# Acoustic deformation potential scattering in equipartition

## 1. Premises and conventions

The goal is the rate at which an electron of energy $E$ scatters from acoustic phonons, the angular distribution after scattering, and the mean free path. The premises are:

- **Band.** One spherical parabolic valley, $E_{\mathbf k}=\hbar^2k^2/2m$, with energy measured from the band edge. The speed is $v=\hbar k/m$. Initial and final states lie in this valley.
- **Lattice.** An isotropic elastic continuum of density $\rho$, volume $V$ and periodic boundary conditions. Longitudinal waves have $\omega_q=sq$ and stiffness $c_l=\rho s^2$.
- **Coupling.** $H'=\Xi\,\nabla\!\cdot\mathbf u$, where $\mathbf u$ is the displacement and $\Xi$ the deformation potential, an energy. The coupling conserves spin.
- **Statistics.** Phonons are in equilibrium at temperature $T$. Electrons are non-degenerate, so final states are taken as empty.
- **Perturbation theory.** The rates follow from Fermi's golden rule at first order in $H'$.

Two dimensionless parameters measure the phonon energy:

$$a=\frac{s}{v}=\frac{ms}{\hbar k},\qquad y=\frac{2\hbar sk}{k_BT}.\tag{1}$$

The parameter $a$ compares phonon energy with electron energy: a phonon with $q=2k$ has $\hbar\omega_q/E=4a$. The parameter $y$ compares the energy of the same phonon with $k_BT$. The main result is the leading order for $a\ll1$ and $y\ll1$. The first condition makes scattering quasi-elastic, the second gives equipartition. Section 7 derives the next order.

A transverse wave has $\mathbf q\cdot\mathbf u=0$, hence $\nabla\!\cdot\mathbf u=0$. It drops out of $H'$, and longitudinal waves remain.

## 2. The quantised strain

Write the longitudinal displacement as a sum over modes with $\mathbf q\ne0$ and unit vectors $\mathbf e_{\mathbf q}=\mathbf q/q$:

$$\mathbf u(\mathbf r)=\sum_{\mathbf q}A_q\,\mathbf e_{\mathbf q}\left(a_{\mathbf q}e^{i\mathbf q\cdot\mathbf r}+a^\dagger_{\mathbf q}e^{-i\mathbf q\cdot\mathbf r}\right),\qquad [a_{\mathbf q},a^\dagger_{\mathbf q'}]=\delta_{\mathbf q\mathbf q'}.\tag{2}$$

The energy fixes the real amplitude $A_q$. Free evolution, $a_{\mathbf q}(t)=a_{\mathbf q}e^{-i\omega_qt}$, gives

$$\dot{\mathbf u}=\sum_{\mathbf q}(-i\omega_q)A_q\,\mathbf e_{\mathbf q}\left(a_{\mathbf q}e^{i\mathbf q\cdot\mathbf r}-a^\dagger_{\mathbf q}e^{-i\mathbf q\cdot\mathbf r}\right).$$

Since $\mathbf q\cdot\mathbf e_{\mathbf q}=q$, the dilation is

$$\nabla\!\cdot\mathbf u=\sum_{\mathbf q}iqA_q\left(a_{\mathbf q}e^{i\mathbf q\cdot\mathbf r}-a^\dagger_{\mathbf q}e^{-i\mathbf q\cdot\mathbf r}\right).\tag{3}$$

Integration over $V$ pairs each exponential with its inverse. With $\mathbf e_{-\mathbf q}=-\mathbf e_{\mathbf q}$, the kinetic energy is

$$\frac{\rho}{2}\int\dot{\mathbf u}^2d^3r=\frac{\rho V}{2}\sum_{\mathbf q}A_q^2\omega_q^2\left(a_{\mathbf q}a^\dagger_{\mathbf q}+a^\dagger_{\mathbf q}a_{\mathbf q}+a_{\mathbf q}a_{-\mathbf q}+a^\dagger_{\mathbf q}a^\dagger_{-\mathbf q}\right).$$

The elastic energy of longitudinal waves is $(\rho s^2/2)\int(\nabla\!\cdot\mathbf u)^2d^3r$. With $s^2q^2=\omega_q^2$ it has the same form, but the last two terms carry a minus sign. These terms cancel in the sum:

$$H_{\rm ph}=\rho V\sum_{\mathbf q}A_q^2\omega_q^2\left(a_{\mathbf q}a^\dagger_{\mathbf q}+a^\dagger_{\mathbf q}a_{\mathbf q}\right).$$

This must equal $\sum_{\mathbf q}\hbar\omega_q(a^\dagger_{\mathbf q}a_{\mathbf q}+1/2)$, hence

$$A_q^2=\frac{\hbar}{2\rho V\omega_q}.\tag{4}$$

## 3. Matrix elements and golden rule

The electron envelope functions are $V^{-1/2}e^{i\mathbf k\cdot\mathbf r}$. In $H'$, the term with $a_{\mathbf q}$ absorbs a phonon and takes $\mathbf k$ to $\mathbf k'=\mathbf k+\mathbf q$. The term with $a^\dagger_{\mathbf q}$ emits one and takes $\mathbf k$ to $\mathbf k'=\mathbf k-\mathbf q$.

For a mode holding $n$ phonons, the squared elements of $a_{\mathbf q}$ and $a^\dagger_{\mathbf q}$ are $n$ and $n+1$. Their thermal averages are $N_q$ and $N_q+1$, with

$$N_q=\frac{1}{e^{\hbar\omega_q/k_BT}-1}.$$

From (3) and (4), the averaged squared matrix elements are

$$\overline{|M_{\rm abs}|^2}=\frac{\Xi^2\hbar q}{2\rho Vs}N_q,\qquad
\overline{|M_{\rm em}|^2}=\frac{\Xi^2\hbar q}{2\rho Vs}(N_q+1).\tag{5}$$

The factor $q^2$ from the squared dilation, divided by $\omega_q=sq$, leaves one power of $q$. The sign of $\Xi$ drops out.

For a given pair $\mathbf k,\mathbf k'$, absorption and emission both involve a phonon with $q=|\mathbf k'-\mathbf k|$. The golden rule gives the transition rate

$$W(\mathbf k\to\mathbf k')=\frac{2\pi}{\hbar}\frac{\Xi^2\hbar q}{2\rho Vs}\Big[N_q\,\delta(E'-E-\hbar\omega_q)+(N_q+1)\,\delta(E'-E+\hbar\omega_q)\Big].\tag{6}$$

## 4. Equipartition and elasticity

Set $z=\hbar\omega_q/k_BT$. For small $z$,

$$N_q=\frac1z-\frac12+\frac{z}{12}+O(z^3),\qquad N_q+1=\frac1z+\frac12+\frac{z}{12}+O(z^3).\tag{7}$$

At leading order both occupation factors equal $k_BT/\hbar sq$. This is equipartition: the mean energy per mode, $\hbar\omega_qN_q$, becomes $k_BT$.

At leading order in $a$, the phonon energy drops out of both delta functions in (6). The two processes then contribute equally:

$$W(\mathbf k\to\mathbf k')=\frac{2\pi}{\hbar}\,\frac{\Xi^2\hbar q}{2\rho Vs}\,\frac{2k_BT}{\hbar sq}\,\delta(E'-E)
=\frac{2\pi}{\hbar}\,\frac{\Xi^2k_BT}{\rho s^2V}\,\delta(E'-E).\tag{8}$$

The wave number $q$ has cancelled. The coupling strength grows as $q$, the thermal occupation falls as $1/q$, and the product is constant.

## 5. Total rate and isotropy

The scattering rate is the sum of (8) over final states of the same spin:

$$\frac1{\tau(E)}=\sum_{\mathbf k'}W(\mathbf k\to\mathbf k')=\frac{2\pi}{\hbar}\frac{\Xi^2k_BT}{\rho s^2}\,g(E),\qquad
g(E)=\frac1V\sum_{\mathbf k'}\delta(E_{\mathbf k'}-E).\tag{9}$$

Here $g$ is the density of states per volume and per spin. The number of states per volume and spin below $E$ is

$$\frac{1}{(2\pi)^3}\,\frac{4\pi k^3}{3}=\frac{k^3}{6\pi^2},\qquad k=\frac{\sqrt{2mE}}{\hbar}.$$

Its derivative with respect to $E$ is

$$g(E)=\frac{k^2}{2\pi^2}\frac{dk}{dE}=\frac{mk}{2\pi^2\hbar^2}=\frac{m^{3/2}E^{1/2}}{\sqrt2\,\pi^2\hbar^3}.\tag{10}$$

Inserting (10) in (9) and using $2/\sqrt2=\sqrt2$ gives

$$\boxed{\frac1{\tau(E)}=\frac{\sqrt2\,m^{3/2}\,\Xi^2\,k_BT\,E^{1/2}}{\pi\hbar^4\rho s^2}}\tag{11}$$

This is absorption plus emission; at this order each supplies half.

**Angular distribution.** On the shell $E'=E$, the rate (8) does not depend on the direction of $\mathbf k'$, and the band is spherical. The probability of ending in a solid angle $d\Omega'$ is therefore $d\Omega'/4\pi$. Scattering is isotropic.

**Momentum relaxation.** Let $\theta$ be the angle between $\mathbf k$ and $\mathbf k'$. The mean fractional loss of forward momentum per collision is

$$\langle1-\cos\theta\rangle=\frac12\int_{-1}^{1}(1-\mu)\,d\mu=1,\qquad \mu=\cos\theta.$$

The momentum relaxation rate thus equals the scattering rate (11).

The same follows from the Boltzmann collision term. Because (8) is symmetric in $\mathbf k$ and $\mathbf k'$,

$$\left(\frac{\partial f}{\partial t}\right)_{\rm coll}=\sum_{\mathbf k'}W(\mathbf k\to\mathbf k')\,[f(\mathbf k')-f(\mathbf k)]
=\frac{\langle f\rangle_E-f(\mathbf k)}{\tau(E)},\tag{12}$$

where $\langle f\rangle_E$ is the average of $f$ over directions at energy $E$. Take $f=f_0(E)+f_1(E)\cos\vartheta$, with $\vartheta$ the angle between $\mathbf k$ and a fixed axis. The average of the cosine vanishes, so $\langle f\rangle_E=f_0$ and the collision term is $-f_1\cos\vartheta/\tau(E)$. The directed part of the distribution relaxes with the time in (11).

## 6. Mean free path

Between collisions, without applied fields, the electron keeps its speed $v=\sqrt{2E/m}$. The probability $P$ of having had no collision obeys $dP/dt=-P/\tau$, so $P=e^{-t/\tau}$. The mean flight time is

$$\int_0^\infty t\,\frac{e^{-t/\tau}}{\tau}\,dt=\tau,$$

and the mean path is $l=v\tau$. With (11),

$$l=\sqrt{\frac{2E}{m}}\;\frac{\pi\hbar^4\rho s^2}{\sqrt2\,m^{3/2}\Xi^2k_BT\,E^{1/2}}.$$

The factors $\sqrt2$ and $E^{1/2}$ cancel:

$$\boxed{l=\frac{\pi\hbar^4\rho s^2}{m^2\,\Xi^2\,k_BT}}\tag{13}$$

The mean free path is independent of energy. A faster electron meets a density of final states that grows in proportion to its speed, so its collision rate grows as $v$ and the distance between collisions stays fixed. At fixed $m$, $\Xi$ and $\rho s^2$, the path varies as $1/T$.

## 7. The next order in the phonon energy

Now keep the phonon energy in the delta functions and the full Planck occupation. Let $\mu$ be the cosine of the angle between $\mathbf k$ and $\mathbf q$, and take $a<1$.

**Absorption.** Energy conservation reads

$$\frac{\hbar^2kq\mu}{m}+\frac{\hbar^2q^2}{2m}-\hbar sq=0\quad\Rightarrow\quad\mu=a-\frac{q}{2k}.$$

The condition $\mu\ge-1$ gives $q\le2k(1+a)$.

**Emission.** Here

$$-\frac{\hbar^2kq\mu}{m}+\frac{\hbar^2q^2}{2m}+\hbar sq=0\quad\Rightarrow\quad\mu=a+\frac{q}{2k}.$$

The condition $\mu\le1$ gives $q\le2k(1-a)$.

In both cases integrating the delta function over $\mu$ yields $m/(\hbar^2kq)$. The sum over modes is $V/(4\pi^2)\int q^2\,dq\,d\mu$. With (5), the rate becomes

$$\frac{1}{\tau_{\rm ph}}=\frac{m\Xi^2}{4\pi\rho s\hbar^2k}\left[\int_0^{2k(1+a)}q^2N_q\,dq+\int_0^{2k(1-a)}q^2(N_q+1)\,dq\right].\tag{14}$$

**Leading order.** Put $a=0$ in the limits and $k_BT/\hbar sq$ for both occupation factors. Each integral is then $2k^2k_BT/\hbar s$, and the rate is $m\Xi^2k_BT\,k/(\pi\hbar^3\rho s^2)$. With $k=\sqrt{2mE}/\hbar$ this is (11), reached by a sum over phonons instead of final electron states.

**Correction.** Substitute $q=2kx$, so that $\hbar\omega_q/k_BT=yx$, and divide (14) by (11):

$$R=\frac{\tau}{\tau_{\rm ph}}=y\left[\int_0^{1+a}\frac{x^2\,dx}{e^{yx}-1}+\int_0^{1-a}x^2\left(1+\frac{1}{e^{yx}-1}\right)dx\right].\tag{15}$$

Expansion (7), multiplied by $y$, turns the occupation factors into $1/x\mp y/2+y^2x/12$, with the upper sign for absorption. The three contributions to $R$ are

$$\frac{(1+a)^2+(1-a)^2}{2}=1+a^2,$$

$$-\frac y6\left[(1+a)^3-(1-a)^3\right]=-ay-\frac{a^3y}{3},$$

$$\frac{y^2}{48}\left[(1+a)^4+(1-a)^4\right]=\frac{y^2}{24}+O(a^2y^2).$$

No term of first order in $a$ or $y$ survives. From (1), $y/a=2\hbar^2k^2/(mk_BT)=4E/k_BT$. To second order,

$$R=1+a^2-ay+\frac{y^2}{24}=1+a^2\left[1-\frac{4E}{k_BT}+\frac23\left(\frac{E}{k_BT}\right)^2\right].\tag{16}$$

With phonon energies kept, the mean path between collisions is $v\tau_{\rm ph}=l/R$. Its energy independence is thus a property of the leading order. At $E=k_BT$ the bracket equals $-7/3$, and the leading-order rate is slightly too large when $a\ll1$.

## 8. Numerical illustration: n-type silicon

**Model.** Electrons in n-Si at 100 K are represented by one spherical valley with density-of-states mass $m=$ 0.32 $m_0$, where $m_0$ is the free-electron mass. The deformation potential is an assumed parameter, $\Xi=$ 9 eV. The density, also assumed, is $\rho=$ 2.3 g/cm³. The resulting times and lengths belong to this model.

**Stiffness.** The compiled elastic constants (Oses 2018) are $C_{11}=$ 165.64 GPa, $C_{12}=$ 63.94 GPa and $C_{44}=$ 79.51 GPa. Their temperature is not stated; the model uses them at 100 K.

The isotropic medium needs one stiffness. A compressional strain $\varepsilon_{ij}=\varepsilon\,n_in_j$ along the unit vector $\mathbf n$ has energy density $c(\mathbf n)\varepsilon^2/2$. For a cubic crystal,

$$c(\mathbf n)=C_{11}\sum_in_i^4+(2C_{12}+4C_{44})\sum_{i<j}n_i^2n_j^2.$$

Averaged over directions, $\langle n_i^4\rangle=1/5$ and $\langle n_i^2n_j^2\rangle=1/15$ for $i\ne j$. Each sum has three terms. The model takes the average as its stiffness:

$$\rho s^2=c_l=\frac{3C_{11}+2C_{12}+4C_{44}}{5}.\tag{17}$$

This gives $c_l=$ 189 GPa.

**Rate and path.** Choose $E=k_BT=$ 8.62 meV.

| Quantity | Formula | Value |
|---|---|---|
| Speed | $v=\sqrt{2E/m}$ | 9.73 × 10⁴ m/s |
| Scattering rate | (11) | 3.24 × 10¹¹ s⁻¹ |
| Scattering time | $\tau$ | 3.09 × 10⁻¹² s |
| Mean free path | (13) | 300 nm |

The product $v\tau$ reproduces the path from (13). At $E=4k_BT$ the leading-order rate and the speed are both twice as large, and $l$ is unchanged.

**Check of the premises.** The density enters (11) and (13) through $\rho s^2$, which (17) has fixed; it is needed separately for the sound speed, $s=\sqrt{c_l/\rho}=$ 9050 m/s. At $E=k_BT$ the parameters in (1) are $a=$ 0.0930 and $y=$ 0.372. Numerical integration of (14) gives a rate of 3.18 × 10¹¹ s⁻¹, which is lower than (11) by 2.0 percent. The second-order formula (16) predicts a reduction of 2.0 percent.

The electron energy $E$, in units of $k_BT$, is varied in the figure, which shows the mean path $v\tau_{\rm ph}$ from (14) and the constant $l$ from (13), with the temperature held at 100 K and $m=$ 0.32 $m_0$, $\Xi=$ 9 eV, $\rho=$ 2.3 g/cm³ and $c_l=$ 189 GPa. With phonon energies kept, the path exceeds $l$ at intermediate energies and falls below it towards both ends of the range.

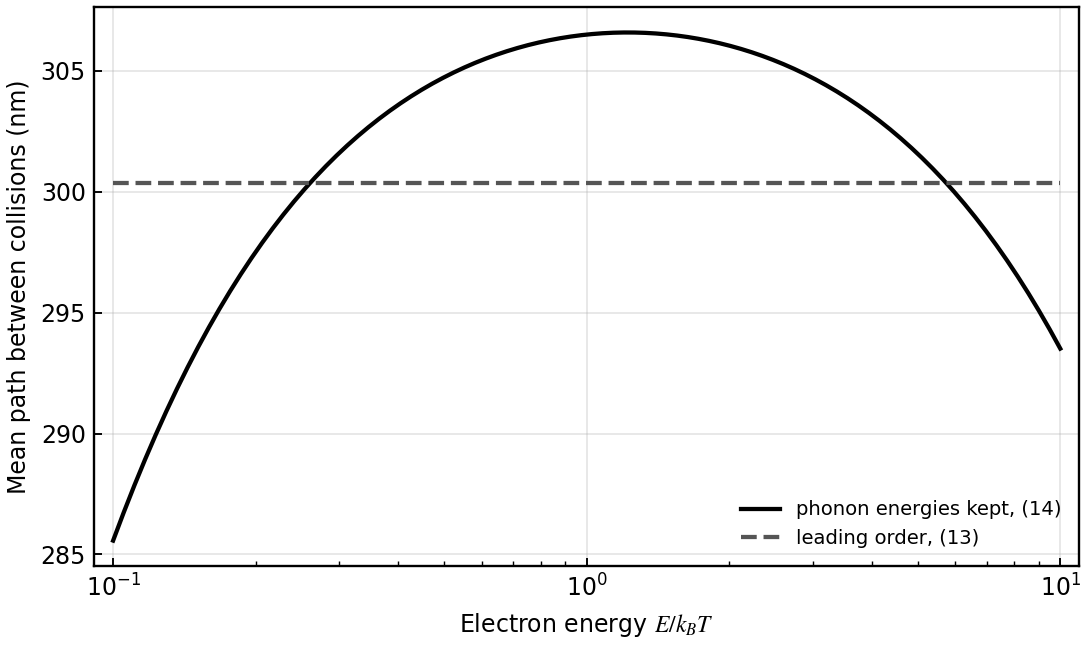

For this model the mean free path in equipartition is therefore $l=$ 300 nm at 100 K.